The triple-dipole dispersion energy of three atoms and its retarded limit

1. Premises and conventions

Gaussian units are used, so a polarizability α is a volume.

(a) Three neutral, nonrelativistic atoms 1, 2, 3 sit at fixed positions in vacuum at zero temperature. Their charge clouds are taken not to overlap, and electron exchange between them is left out.

(b) Each atom has a spherically symmetric ground state of even parity, separated from its excited states by a gap. Spin takes no part in the coupling.

(c) The coupling to the quantized field is that of the multipolar Hamiltonian in the electric-dipole approximation:

H = H₀ + V,  V = −Σᵢ dᵢ·E(rᵢ).

H₀ describes the free atoms and the free field, dᵢ is the dipole operator of atom i, and E is the transverse displacement field. This Hamiltonian has no direct Coulomb term between atoms; the field carries the whole interaction.

(d) The three-body energy U₃ is taken in the lowest order of V that connects all three atoms.

The triangle has interior angles A, B, C at atoms 1, 2, 3. Its sides are R₁ = R₂₃, R₂ = R₃₁, R₃ = R₁₂, and its perimeter is L. Unit vectors n₁, n₂, n₃ point along these sides in the sense 1 → 2 → 3 → 1, so that

n₂·n₃ = −cos A,  n₃·n₁ = −cos B,  n₁·n₂ = −cos C.

2. The energy shift

For a long imaginary time T, the operator exp(−HT/ħ) projects onto the ground state. The shift of the ground-state energy is therefore

ΔE = −lim (ħ/T) ln⟨𝒯 exp[−(1/ħ) ∫₀ᵀ V(τ) dτ]⟩,  T → ∞.  (1)

Here V(τ) = exp(H₀τ/ħ) V exp(−H₀τ/ħ), 𝒯 orders the operators in τ, and the average is over the ground state of H₀. By the linked-cluster theorem, the logarithm keeps the connected terms of the expansion.

Each average factorizes into three atomic averages and one field average. By parity, an odd number of dipole operators on one atom averages to zero. The lowest term containing all three atoms is thus of sixth order, with two dipole operators on each. The free field is Gaussian, so Wick's theorem reduces its average to products of pair correlations. Two correlation functions are needed, one for an atom and one for the field.

3. The correlation functions

Define the transform of f(τ) as ∫ f(τ) exp(iuτ) dτ over the whole axis. The transform of exp(−ω|τ|) is 2ω/(ω² + u²).

Atom. Insert the eigenstates |n⟩, with excitation energies ħωₙ. Spherical symmetry gives, for Cartesian components μ and ν,

⟨𝒯 d_μ(τ) d_ν(0)⟩ = (δ_μν/3) Σₙ |⟨n|d|0⟩|² exp(−ωₙ|τ|),

where the sum includes the continuum. The transform is ħδ_μν α(iu), with the polarizability at imaginary frequency

α(iu) = (2/3ħ) Σₙ ωₙ |⟨n|d|0⟩|²/(ωₙ² + u²).  (2)

Hence 0 < α(iu) ≤ α(0). For Z electrons of mass m, the Thomas–Reiche–Kuhn sum rule also gives α(iu) ≤ Ze²/(mu²).

Field. A mode of wave vector k and frequency ω = ck has amplitude (2πħω/Ω)^(1/2) in a quantization volume Ω. Summing over the two polarizations and over k gives

⟨𝒯 E_μ(r,τ) E_ν(0,0)⟩ = ∫ d³k/(2π)³ 2πħω (δ_μν − k_μk_ν/k²) exp(ik·r − ω|τ|).

Call its transform ħG_μν. With κ = u/c for u ≥ 0,

G_μν = ∫ d³k/(2π)³ 4π (k²δ_μν − k_μk_ν) exp(ik·r)/(k² + κ²)
= (∂_μ∂_ν − δ_μν∇²) exp(−κr)/r,

because 4π/(k² + κ²) is the spatial Fourier transform of exp(−κr)/r.

Let n = r/r be the unit vector along the separation, nn the projector on it, and I the unit matrix. A radial function obeys ∇∇f = f″nn + (f′/r)(I − nn). For f = exp(−κr)/r and x = κr,

f′ = −(1 + x) exp(−x)/r²,  f″ = (2 + 2x + x²) exp(−x)/r³,

and ∇²f = κ²f for r > 0. Therefore

G = −[exp(−x)/r³] [p(x) I − q(x) nn],  (3)

p(x) = 1 + x + x²,  q(x) = 3 + 3x + x².

G is a symmetric matrix and is unchanged when n is reversed. Both α and G are even in u.

4. Counting the connected terms

The sixth-order term of the exponential carries 1/(6! ħ⁶). The six vertices can be assigned to the atoms, two each, in 6!/(2!)³ ways. The weight is thus 1/(8ħ⁶).

In a connected term no field operator is paired with its partner on the same atom. The first operator at atom 1 has 4 possible partners. The second must then go to the remaining atom, which gives 2 choices, and the last pair is fixed. These 8 pairings are equal rings through the three atoms, and they cancel the factor 1/8.

A ring contains three atomic and three field correlations, whose six factors ħ cancel 1/ħ⁶. By the convolution theorem, its six time integrals give, for large T, the factor T times ∫du/(2π) of the product of the transforms. Insert this in (1) and fold the integral onto u ≥ 0:

U₃ = −(ħ/π) ∫₀^∞ du α₁(iu) α₂(iu) α₃(iu) tr(G₁G₂G₃),  (4)

where Gᵢ is (3) for side i.

For two atoms a distance R apart, the fourth-order term has weight 1/4 and 2 rings. It gives

U₂ = −(ħ/2π) ∫₀^∞ du α₁(iu) α₂(iu) tr G².  (5)

5. The trace

Put xᵢ = uRᵢ/c, pᵢ = p(xᵢ) and qᵢ = q(xᵢ). The trace of I is 3, that of one projector is 1, that of two projectors is (nᵢ·nⱼ)², and that of all three is (n₁·n₂)(n₂·n₃)(n₃·n₁) = −cos A cos B cos C. The product of the three brackets from (3) therefore has the trace

W = 3p₁p₂p₃ − (q₁p₂p₃ + p₁q₂p₃ + p₁p₂q₃)
+ p₁q₂q₃ cos²A + q₁p₂q₃ cos²B + q₁q₂p₃ cos²C
+ q₁q₂q₃ cos A cos B cos C.

The three minus signs from (3) cancel the sign in (4), leaving

U₃ = [ħ/(π(R₁R₂R₃)³)] ∫₀^∞ du α₁(iu) α₂(iu) α₃(iu) exp(−uL/c) W.  (6)

This holds at all separations allowed by premises (a) to (d). With s = uL/c one has xᵢ = sRᵢ/L. Thus W is a polynomial in s of degree at most six, with coefficients fixed by the shape of the triangle.

6. Near zone: the Axilrod–Teller–Muto energy

Let L be small compared with c/ω for the atomic frequencies ω that carry the integral. The function exp(−s)W is bounded, and α₁α₂α₃ is integrable by the bounds after (2). By dominated convergence, as L/c → 0 the factor exp(−s)W may be replaced by its value at s = 0, where p = 1 and q = 3:

W(0) = −6 + 9(cos²A + cos²B + cos²C) + 27 cos A cos B cos C.

Since A + B + C = π, the squared cosines sum to 1 − 2 cos A cos B cos C. Hence W(0) = 3(1 + 3 cos A cos B cos C), and

U₃ = C₉ (1 + 3 cos A cos B cos C)/(R₁₂R₂₃R₃₁)³,  (7)

C₉ = (3ħ/π) ∫₀^∞ α₁(iu) α₂(iu) α₃(iu) du.  (8)

C₉ is positive, so the angular factor sets the sign. It is 11/8 for an equilateral triangle, which is repulsive, and −2 for three atoms on a line, which is attractive.

In the same limit tr G² = 6/R⁶, so (5) becomes U₂ = −C₆/R⁶ with

C₆ = (3ħ/π) ∫₀^∞ α₁(iu) α₂(iu) du.  (9)

7. Identical atoms with one pole

If one frequency ω₀ carries the whole sum (2), then α(iu) = α₀/(1 + u²/ω₀²), with α₀ = α(0). The substitution u = ω₀ tan θ turns the integrals of α² and α³ into integrals of cos²θ and cos⁴θ from 0 to π/2, which are π/4 and 3π/16. Thus

C₆ = (3/4) ħω₀α₀²,  C₉ = (9/16) ħω₀α₀³ = (3/4) α₀C₆.  (10)

8. Far zone: the retarded limit

Let L be large compared with c/ω for the lowest excitation frequency ω of each atom. Change the variable in (6) to s. At fixed s, each α(ics/L) tends to α(0) and is bounded by it, while exp(−s)|W| is integrable. Dominated convergence gives

U₃ = [ħc α₁(0) α₂(0) α₃(0)/(π(R₁R₂R₃)³L)] ∫₀^∞ exp(−s) W ds.  (11)

The integral is a number fixed by the shape. At fixed shape the retarded energy therefore scales as length⁻¹⁰, against length⁻⁹ in (7).

Take identical atoms on an equilateral triangle of side R. All cosines are 1/2, and with x = uR/c,

W = 3p³ − 3p²q + (3/4)pq² + q³/8
= (33 + 99x + 120x² + 75x³ + 24x⁴ + 3x⁵ + 7x⁶)/8.  (12)

The exponential is exp(−3x), and ∫₀^∞ xᵐ exp(−3x) dx = m!/3^(m+1). Term by term,

∫₀^∞ exp(−3x) W dx = (11 + 11 + 80/9 + 50/9 + 64/27 + 40/81 + 560/243)/8 = 1264/243.

Since du = (c/R) dx, the retarded energy is

U₃ = +1264 ħc α₀³/(243π R¹⁰).  (13)

The equilateral arrangement is repulsive in both limits.

9. Numerical illustration: three hydrogen atoms

Use atomic units (length a₀, energy Eₕ, c = 137.036) and infinitely heavy nuclei. The ground state is ψ₀ = exp(−r)/√π. With h the atomic Hamiltonian minus its ground-state energy, (2) reads

α(iu) = 2 Re⟨zψ₀|(h + iu)⁻¹|zψ₀⟩.

Represent the resolvent in the N functions fⱼψ₀, where fⱼ = z rʲ and j = 0, …, N − 1. Integration by parts gives ⟨fⱼψ₀|h|fₖψ₀⟩ = (1/2)⟨∇fⱼ·∇fₖ⟩, averaged over the ground state. With ⟨rᵐ⟩ = (m + 2)!/2^(m+1), the overlap matrix S and the matrix K of h are

Sⱼₖ = (j + k + 4)!/(3·2^(j+k+3)),

Kⱼₖ = [(j + 1)(k + 1) + 2] (j + k + 2)!/(3·2^(j+k+2)).

The overlaps with zψ₀ are bⱼ = Sⱼ₀, so

α(iu) = 2 Re bᵀ(K + iuS)⁻¹b = 2bᵀ(K + u²SK⁻¹S)⁻¹b.  (14)

For N = 5, equation (14) and quadrature of (8) and (9) give

α₀ = 4.500 a₀³,  C₆ = 6.499 Eₕa₀⁶,  C₉ = 21.64 Eₕa₀⁹.

With N = 4, C₉ differs from this by less than one part in 10⁴. The one-pole relation (10), used with these α₀ and C₆, gives 21.93 Eₕa₀⁹, which is 1.3 % too large.

Place the atoms on an equilateral triangle. At R = 10 a₀, equation (7) gives U₃ = 11C₉/(8R⁹) = 2.98 × 10⁻⁸ Eₕ. The three pair terms sum to −3C₆/R⁶ = −1.95 × 10⁻⁵ Eₕ, so the triple-dipole term cancels 0.15 % of the pair attraction.

The near-zone form (7) and the far-zone form (13) are equal at

R = (8/11)(1264/243) cα₀³/(πC₉) = 695 a₀ = 36.8 nm.

Quadrature of (6), with (12) and (14), gives the energy on both sides of this distance:

| R/a₀ | U₃/Eₕ from (6) | Ratio to (7) | Ratio to (13) |
|---|---|---|---|
| 10 | 2.97 × 10⁻⁸ | 0.9997 | 0.0144 |
| 100 | 2.90 × 10⁻¹⁷ | 0.976 | 0.140 |
| 1000 | 1.57 × 10⁻²⁶ | 0.527 | 0.759 |
| 10000 | 2.06 × 10⁻³⁶ | 0.0692 | 0.995 |

The energy is positive at all four distances. It agrees within 1 % with the Axilrod–Teller–Muto form at the shortest and with the retarded R⁻¹⁰ form at the longest.

How sharply does one limit give way to the other? The figure shows R⁹U₃ against the side R for three hydrogen atoms on an equilateral triangle, so that the near-zone form (7) is a horizontal line and the far-zone form (13) falls as 1/R. The full result (6) stays below both and bends gradually from one to the other over about two decades in R, so near their crossing at R = 695 a₀ both limits overestimate the repulsion.

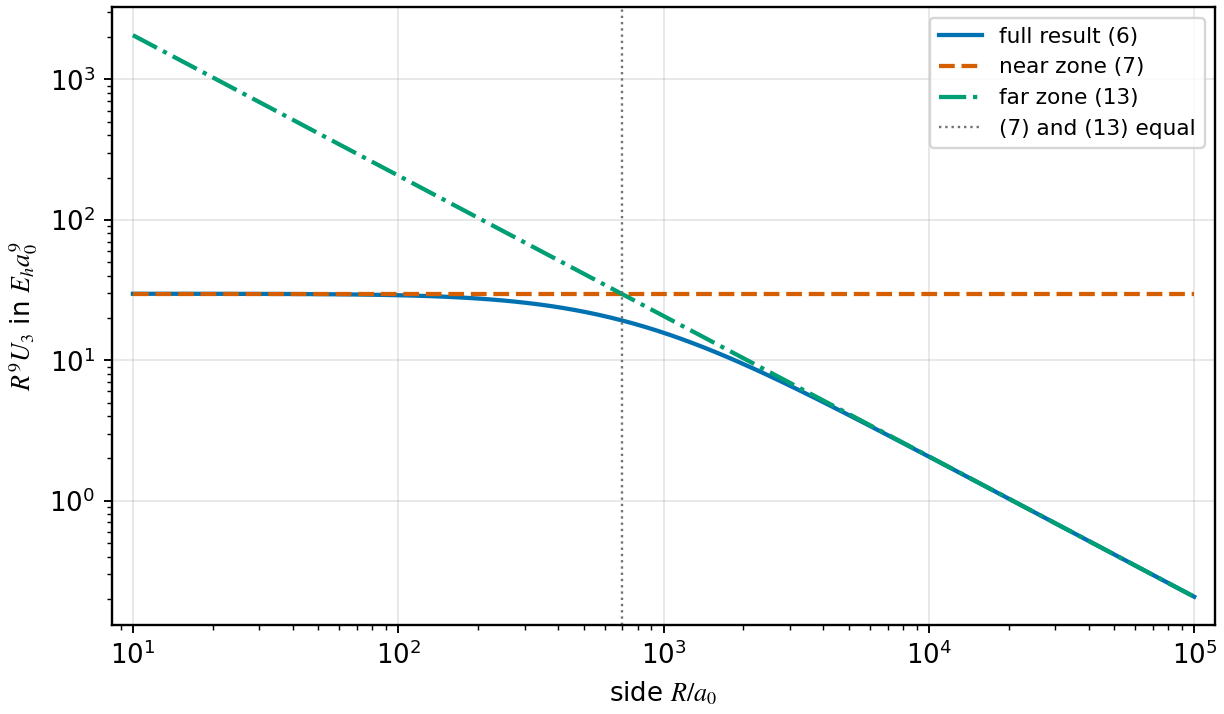

